\section{Quadrature separation of linewidth and sidewall slope}

\subsection{Line profile and depth integral}

A periodic array of parallel lines is buried in a medium of real refractive index $n$ that fills the space above, below and between the lines. The lines run along $y$, the period along $x$ is $P$, and $z$ points upward with $z=0$ at mid-height. Inside a line the relative permittivity is $n^2+\Delta\varepsilon$, with $\Delta\varepsilon$ real. The cross-section is a symmetric trapezoid of height $h$, mid-height width $W$ and sidewall angle $\beta$, measured inside the line between its base and its sidewall. Its local width is
\begin{equation}
 w(z)=W-2z\cot\beta,\qquad -\frac h2\le z\le\frac h2 .
 \label{eq:profile}
\end{equation}
For $\beta<\pi/2$ the line is wider at the bottom. The top and bottom widths, $W\mp h\cot\beta$, are taken to lie between $0$ and $P$.

Weak scattering here means first order in $\Delta\varepsilon$. Each horizontal slice then contributes to the specular wave in proportion to $w(z)\,dz$, with a phase factor that depends on its height. If that factor is $e^{-iqz}$, the sum over slices is the depth integral
\begin{equation}
 F(q)=\int_{-h/2}^{h/2}w(z)\,e^{-iqz}\,dz .
 \label{eq:F}
\end{equation}
It can be evaluated before the value of $q$ is settled. Let
\begin{equation}
 x=\frac{qh}{2},\qquad j_0(x)=\frac{\sin x}{x},\qquad
 j_1(x)=\frac{\sin x}{x^2}-\frac{\cos x}{x}.
\end{equation}
The constant part of $w$ is even in $z$ and selects the cosine. The linear part is odd and selects the sine:
\begin{align}
 \int_{-h/2}^{h/2}e^{-iqz}\,dz&=\int_{-h/2}^{h/2}\cos(qz)\,dz=h\,j_0(x),\\
 \int_{-h/2}^{h/2}z\,e^{-iqz}\,dz&=-i\int_{-h/2}^{h/2}z\sin(qz)\,dz=-\frac{i h^2}{2}\,j_1(x).
\end{align}
With \eqref{eq:profile} this gives
\begin{equation}
 F(q)=W h\,j_0(x)+i\,h^2\cot\beta\;j_1(x).
 \label{eq:Fresult}
\end{equation}
What remains is the physical question of which $q$ belongs in the phase factor.

The setting is a model of silicon nitride lines in silicon dioxide. The line height is $h=200$ nm, the vacuum wavelength is $\lambda=1550$ nm, and light arrives at normal incidence with its electric field along the lines. The surrounding oxide has the assumed index $n=1.45$. The contrast $\Delta\varepsilon$ multiplies both sensitivities and cancels in their ratio, so it needs no value. All numbers below are results of this first-order model.

\subsection{A wrong attempt}

\textbf{The argument in this subsection is wrong, and so is its answer.}

Light of wavelength $\lambda$ changes phase by $2\pi$ over a distance $\lambda$. A slice at height $z$ therefore contributes with the phase $2\pi z/\lambda$, and the slices add up to
\begin{equation}
 F_{\mathrm w}=\int_{-h/2}^{h/2}w(z)\,e^{-iq_{\mathrm w}z}\,dz,
 \qquad q_{\mathrm w}=\frac{2\pi}{\lambda}\qquad\text{(wrong)}.
 \label{eq:wrong}
\end{equation}
Equation \eqref{eq:Fresult} with $x_{\mathrm w}=q_{\mathrm w}h/2=\pi h/\lambda$ yields the sensitivities
\begin{equation}
 \frac{\partial F_{\mathrm w}}{\partial W}=h\,j_0(x_{\mathrm w}),\qquad
 \frac{\partial F_{\mathrm w}}{\partial\cot\beta}=i\,h^2j_1(x_{\mathrm w})
 \qquad\text{(wrong)}.
\end{equation}
The ratio of their magnitudes is a length, the width change that produces as large a signal as a unit change of $\cot\beta$:
\begin{equation}
 S_{\mathrm w}=h\left|\frac{j_1(x_{\mathrm w})}{j_0(x_{\mathrm w})}\right|
 \simeq\frac{q_{\mathrm w}h^2}{6}=\frac{\pi h^2}{3\lambda}
 \quad\text{for }h\ll\lambda\qquad\text{(wrong)}.
\end{equation}
In the setting, $x_{\mathrm w}=0.405$ and $S_{\mathrm w}=27.3$ nm. A sidewall that leans from the vertical to $\beta=85^\circ$ at fixed $W$ would then give as large a signal as a width change of 2.39 nm. That is the wrong answer.

\subsection{The symptom}

The two sensitivities of the wrong attempt are a quarter cycle apart and have the right dimensions, so neither property exposes the mistake. A limiting case does. Let the sidewalls be vertical and let $W$ grow to $P$. The lines merge into a homogeneous film of thickness $h$ and index $n_{\mathrm f}=\sqrt{n^2+\Delta\varepsilon}$, whose reflection can be found without any expansion in $\Delta\varepsilon$.

With the time factor $e^{-i\omega t}$, normal incidence and the phase referred to the top face of the film, summing the multiple reflections gives
\begin{equation}
 r_{\mathrm{film}}=\frac{\rho\,\bigl(1-e^{2ik_{\mathrm f}h}\bigr)}{1-\rho^2e^{2ik_{\mathrm f}h}},\qquad
 \rho=\frac{n-n_{\mathrm f}}{n+n_{\mathrm f}},\qquad k_{\mathrm f}=\frac{2\pi n_{\mathrm f}}{\lambda}.
 \label{eq:film}
\end{equation}
To first order, $n_{\mathrm f}-n=\Delta\varepsilon/(2n)$ and hence $\rho=-\Delta\varepsilon/(4n^2)$. Since $\rho$ is already of first order, $k_{\mathrm f}$ may be replaced by $k=2\pi n/\lambda$ in the exponent of the numerator, and the denominator by $1$:
\begin{equation}
 r_{\mathrm{film}}=-\frac{\Delta\varepsilon}{4n^2}\bigl(1-e^{2ikh}\bigr)
 =e^{ikh}\,\frac{i\,\Delta\varepsilon}{2n^2}\,\sin(kh).
 \label{eq:filmweak}
\end{equation}
The first zero at nonzero thickness lies at $kh=\pi$, that is, at
\begin{equation}
 h_0=\frac{\lambda}{2n},
\end{equation}
which is 534 nm in the setting. There the waves from the two faces cancel.

The wrong attempt puts the first zero at $x_{\mathrm w}=\pi$, that is, at $h=\lambda=1550$ nm. At the thickness $h_0$, where the first-order reflection vanishes, it gives $j_0(\pi h_0/\lambda)=0.816$. It thus retains this fraction of the amplitude that the slices would have if they all added in phase. A weak-scattering theory of lines must reproduce the weak film when the lines merge, and \eqref{eq:wrong} fails to do so.

\subsection{The faulty line}

The fault is the phase factor in \eqref{eq:wrong}. It counts one passage of the light, and it counts that passage in vacuum. In reflection the light travels down to the slice and back up again, and it does both in a medium of index $n$. Lowering a slice by $d$ at normal incidence lengthens the geometric path by $2d$ and the optical path by $2nd$. The phase therefore changes by
\begin{equation}
 \frac{2\pi}{\lambda}\,2nd=\frac{4\pi n}{\lambda}\,d ,
\end{equation}
and not by $2\pi d/\lambda$. The required $q$ is the momentum transfer of the reflection divided by $\hbar$, which is the difference between the vertical wave-vector components of the outgoing and incoming waves. The component changes from $-k$ to $+k$, so the difference is $2k$.

\subsection{Mended derivation}

The wave equation supplies this phase without a separate argument about paths. Let $k_0=2\pi/\lambda$, let the plane of incidence be perpendicular to the lines, and let $\theta$ be the angle of incidence inside the surrounding medium. The electric field is along $y$ and obeys
\begin{equation}
 \left(\frac{\partial^2}{\partial x^2}+\frac{\partial^2}{\partial z^2}+n^2k_0^2\right)E
 =-k_0^2\,\Delta\varepsilon\,\chi(x,z)\,E ,
\end{equation}
where $x$ is here the lateral coordinate and $\chi$ equals $1$ inside the lines and $0$ outside. The incident wave of unit amplitude travels downward:
\begin{equation}
 E_0=e^{ik_xx-ik_zz},\qquad k_x=nk_0\sin\theta,\qquad k_z=nk_0\cos\theta>0 .
\end{equation}
To first order in $\Delta\varepsilon$, the field on the right-hand side is $E_0$. Multiplication by $e^{-ik_xx}$ and averaging over one period isolates the specular part $a(z)$ of the scattered field. The average of $\chi$ at height $z$ is $w(z)/P$, so
\begin{equation}
 \left(\frac{d^2}{dz^2}+k_z^2\right)a(z)=-\frac{k_0^2\,\Delta\varepsilon}{P}\,w(z)\,e^{-ik_zz}.
 \label{eq:ode}
\end{equation}
The function $\dfrac{i}{2k_z}e^{ik_z|z-z'|}$ is outgoing on both sides of $z'$. Its slope jumps by $-1$ there, so $d^2/dz^2+k_z^2$ acting on it gives $-\delta(z-z')$. Hence
\begin{equation}
 a(z)=\frac{i\,k_0^2\,\Delta\varepsilon}{2k_zP}\int_{-h/2}^{h/2}e^{ik_z|z-z'|}\,w(z')\,e^{-ik_zz'}\,dz'.
 \label{eq:green}
\end{equation}
Above the lines $|z-z'|=z-z'$. The integrand then contains $e^{-ik_zz'}$ twice, once from the incident wave that reaches the slice and once from the scattered wave that leaves it. Writing $a(z)=r\,e^{ik_zz}$ gives
\begin{equation}
 r=iA\,F(q),\qquad A=\frac{k_0^2\,\Delta\varepsilon}{2k_zP},\qquad
 q=2k_z=\frac{4\pi n\cos\theta}{\lambda}.
 \label{eq:r}
\end{equation}

For vertical sidewalls, $W=P$ and $\theta=0$, this becomes $r=i\,\Delta\varepsilon\sin(kh)/(2n^2)$. The phase is referred to mid-height. Moving the reference to the top face multiplies $r$ by $e^{iqh/2}=e^{ikh}$ and reproduces \eqref{eq:filmweak}. The symptom has gone.

From \eqref{eq:Fresult} and \eqref{eq:r}, with $x=qh/2$ from here on, the sensitivities are
\begin{equation}
 \frac{\partial r}{\partial W}=iA\,h\,j_0(x),\qquad
 \frac{\partial r}{\partial\cot\beta}=-A\,h^2j_1(x).
 \label{eq:sens}
\end{equation}
With mid-height as phase reference, one is imaginary and the other real. Where neither vanishes they are a quarter cycle apart. Another reference plane multiplies both by the same phase factor and leaves their relative phase unchanged. The ratio of magnitudes is
\begin{equation}
 S=h\left|\frac{j_1(x)}{j_0(x)}\right|,\qquad j_0(x)\neq0 .
 \label{eq:S}
\end{equation}
For small $x$, $j_0(x)\to1$ and $j_1(x)/x\to1/3$, so that
\begin{equation}
 S\simeq\frac{q h^2}{6}=\frac{2\pi n\cos\theta\,h^2}{3\lambda}\qquad (qh\ll1),
 \label{eq:shallow}
\end{equation}
in the sense that the quotient of the two sides tends to $1$.

Three consequences follow.
\begin{itemize}
\item The quadrature belongs to the parameter pair $(W,\cot\beta)$. If the bottom width $W_{\mathrm b}=W+h\cot\beta$ is held fixed instead, leaning the sidewall also changes $W$, and
\begin{equation}
 \left.\frac{\partial F}{\partial\cot\beta}\right|_{W_{\mathrm b}}=h^2\bigl[-j_0(x)+i\,j_1(x)\bigr].
\end{equation}
Where $j_0(x)\ne0$, this has a component along the width signal.
\item The leading-order specular power is proportional to
\begin{equation}
 |F|^2=W^2h^2j_0^2(x)+h^4\cot^2\!\beta\;j_1^2(x).
\end{equation}
Its derivative with respect to $\cot\beta$ vanishes for vertical sidewalls. Near that profile, and where $j_0(x)\neq0$, the linear slope signal is in the phase of $r$ and not in its power.
\item At $x=\pi$ the width sensitivity vanishes, while the slope sensitivity of $F$ has magnitude $h^2/\pi$. At normal incidence this happens at the height $h_0=\lambda/(2n)$.
\end{itemize}

\subsection{Size of the error}

For the lines of the setting, the two values of $q$ lead to the following results. The last row is the width change that matches, in signal magnitude, a lean from the vertical to $\beta=85^\circ$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Mended & Wrong\\
\hline
$q$ ($\mu\mathrm{m}^{-1}$) & 11.8 & 4.05\\
$qh/2$ & 1.18 & 0.405\\
Ratio of sensitivities (nm) & 86.7 & 27.3\\
Shallow-line form $qh^2/6$ (nm) & 78.4 & 27.0\\
Equivalent width change (nm) & 7.58 & 2.39\\
\hline
\end{tabular}
\end{center}

The wrong ratio is too small by a factor of 3.17. In the shallow-line form the factor is $q/q_{\mathrm w}=2n=2.90$, in which the $2$ stands for the return passage and the $n$ for the medium. The factor in the setting is larger than this.

The mended ratio $S$ bends upward away from its shallow-line form $qh^2/6$ as the lines become taller, while the wrong ratio $S_{\mathrm w}$ lies below both. All three are plotted against the line height $h$ at normal incidence, with $\lambda=1550$ nm and $n=1.45$ held fixed. The vertical line marks the height of the setting, 200 nm.

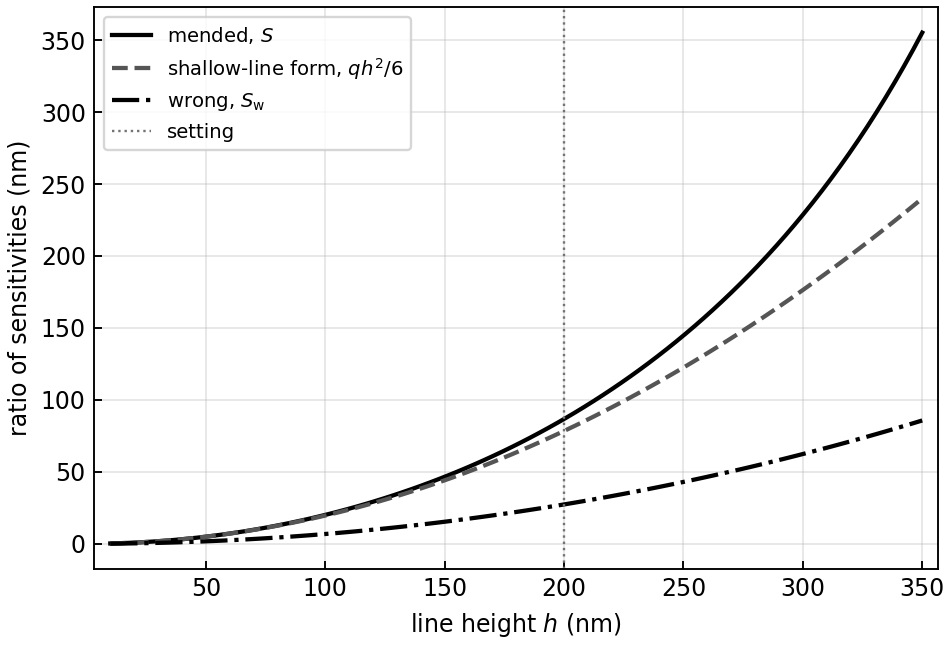

The error passes into the profile that is read from a signal. Let a small change of the profile produce $\delta F=h\,j_0(x)\,\delta W+i\,h^2j_1(x)\,\delta\cot\beta$. In the setting $j_0(x)$ and $j_1(x)$ are positive, and
\begin{equation}
 \frac{\delta\cot\beta}{\delta W}=\frac1S\,\frac{\operatorname{Im}\delta F}{\operatorname{Re}\delta F}.
\end{equation}
With $S_{\mathrm w}$ in place of $S$, the slope change per width change is read too large by the same factor of 3.17.

This holds when the phase is already referred to mid-height. If it is referred to the top of the lines, the data contain $F_{\mathrm{top}}=e^{ix}F$, and the analysis must first multiply by $e^{-ix}$. The wrong $q$ supplies $e^{-ix_{\mathrm w}}$ and leaves a rotation by $x-x_{\mathrm w}$, which is 44.1$^\circ$ here. Width and slope then mix. Take lines with vertical sidewalls whose width changes by $\delta W=5$ nm and whose slope does not change. With the prefactor $A$ kept at its correct value, the wrong analysis equates
\begin{equation}
 e^{i(x-x_{\mathrm w})}\,h\,j_0(x)\,\delta W
 =h\,j_0(x_{\mathrm w})\,\delta W_{\mathrm w}+i\,h^2j_1(x_{\mathrm w})\,\delta\cot\beta_{\mathrm w}.
\end{equation}
The real and imaginary parts give
\begin{equation}
 \delta W_{\mathrm w}=\frac{j_0(x)\cos(x-x_{\mathrm w})}{j_0(x_{\mathrm w})}\,\delta W,\qquad
 \delta\cot\beta_{\mathrm w}=\frac{j_0(x)\sin(x-x_{\mathrm w})}{h\,j_1(x_{\mathrm w})}\,\delta W .
\end{equation}
The analysis reports a width change of 2.90 nm instead of 5 nm, together with a sidewall angle of 84.1$^\circ$ for a sidewall that is still vertical. With $q=4\pi n/\lambda$ the rotation is undone, the imaginary part vanishes, and the same data return the width change alone.